# Which p exponent for the helium polarizability?

Hi Nadia,

Don't reuse the p exponent from your energy optimization for the polarizability run. You can estimate what it would cost you from the map below. It shows the Hartree-Fock energy of helium to second order in a weak field $F$, with a good s basis plus a single p Gaussian of exponent $\zeta$. The vertical axis is how much of that Gaussian is mixed into the orbital, with coefficient $c$.

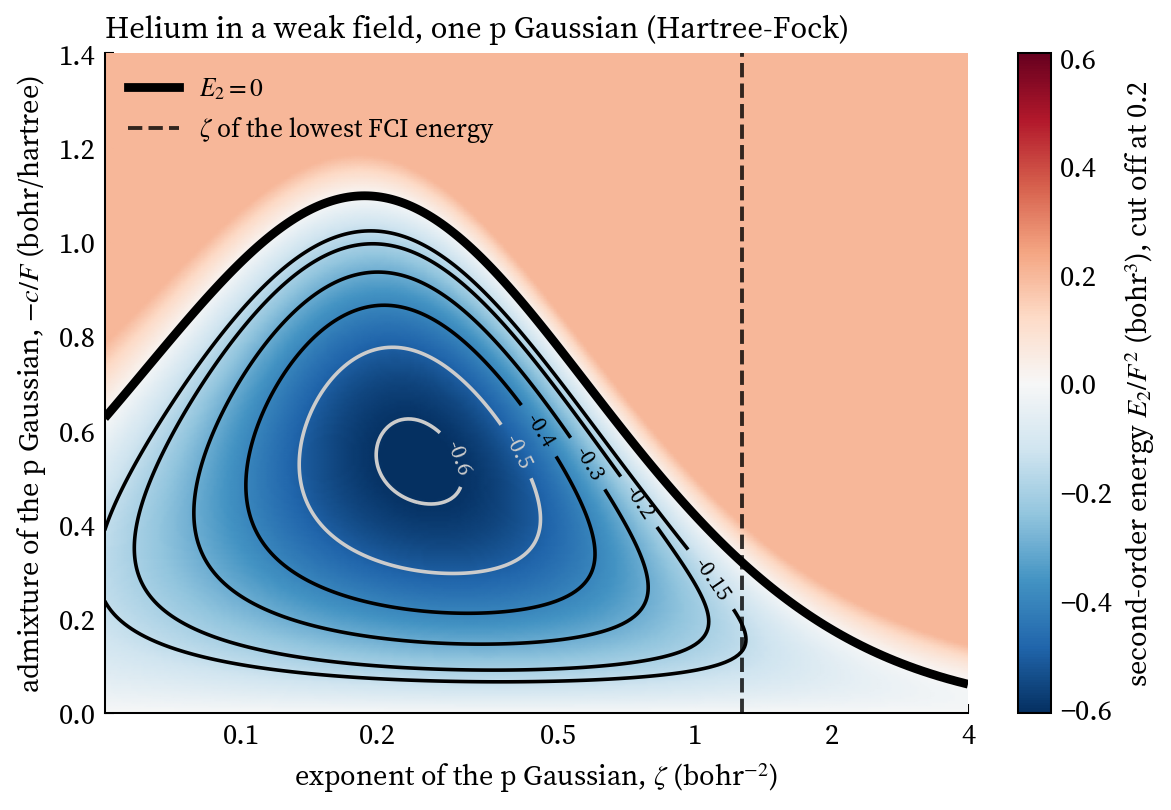

The polarizability $\alpha$ isn't drawn, but $E_2=-\tfrac12\alpha F^2$ once the orbital has relaxed. So pick an exponent, find the lowest value on its vertical line, and multiply by $-2$.

Your exponent is the dashed line, where the full configuration interaction (FCI) energy is lowest. At fixed $\zeta$, $E_2$ is a parabola in $c$, zero on the bottom axis and again on the thick curve, so its minimum lies halfway up to that curve. There the dashed line only just cuts the tip of the $-0.15$ contour. That gives

$$\alpha\approx -2\times(-0.15)=0.30\ \text{bohr}^3 .$$

Now do the same inside the innermost loop: you get about four times as much. For a single p shell, take the exponent below the middle of that loop.

The two exponents differ because the jobs differ. Correlation uses p functions to keep the electrons apart where both are likely to be, close to the nucleus. The field mostly shifts the loosely held outer part of the orbital, which needs a more diffuse function.

If you want the correlation energy from the same basis, keep a compact p shell and add a diffuse one. The Hartree-Fock polarizability can't suffer: with the s basis fixed, extra p functions can only raise it towards its limit.

Best,
Tomasz